**Exercise.** Randomly placed acceptors make the threshold voltage of nominally identical silicon transistors vary. The figure shows this spread, calculated for a 500 nm × 500 nm gate from film electrostatics alone, without source and drain effects. The three cases are listed in no particular order.

Behind 400 nm of buried oxide, the back gate balances almost none of a dopant's charge. In a thin film depleted to the back, every dopant therefore shifts the threshold by nearly the same amount. In a thick film, depletion stops at a depth $W$, and a dopant's shift falls linearly from that same full amount at the front to zero at $W$.

1. Match the cases to A, B and C.
2. You want the smallest spread. At which dopings $N$ do you choose the thick film over the 20 nm film? Over the 40 nm film?
3. Find $W$ at each changeover.

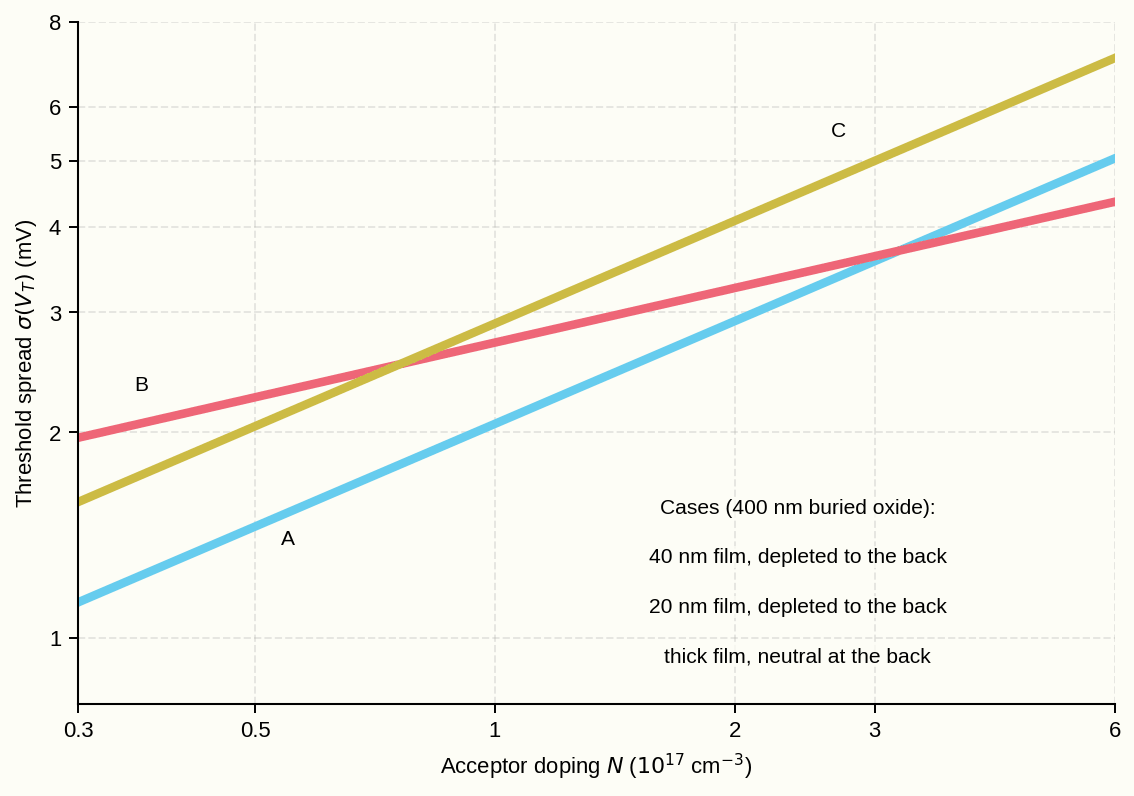

**Solution.**

1. Independent dopants add their variances. A depleted film of thickness $t$ holds a number of dopants proportional to $Nt$, so $\sigma \propto \sqrt{Nt}$. On logarithmic axes, the two depleted films therefore give parallel lines a factor $\sqrt2$ apart: A is 20 nm and C is 40 nm. In the thick film, $W$ shrinks roughly as $N^{-1/2}$, so $\sigma \propto \sqrt{NW}$ rises only about as $N^{1/4}$. That is the shallower line, B.

2. Choose the thick film where B runs lowest of the pair: above about $3.2\times10^{17}$ cm⁻³ against the 20 nm film, and already above about $0.76\times10^{17}$ cm⁻³ against the 40 nm film.

3. The mean square of a weight falling linearly from 1 to 0 is $1/3$. Equal spreads therefore require
$$Nt = \frac{NW}{3}, \qquad W = 3t.$$
So $W \approx 60$ nm at the A–B crossing and 120 nm at the B–C crossing.

**Check.** Halving $W$ should take about four times the doping, and the crossings give $3.2/0.76 \approx 4.2$. The small excess is expected, because the surface potential at threshold rises slowly with doping and widens $W$ a little.

So, on buried oxide much thicker than the thin film, the thick film wins once its depletion depth is less than three times the thin film's thickness.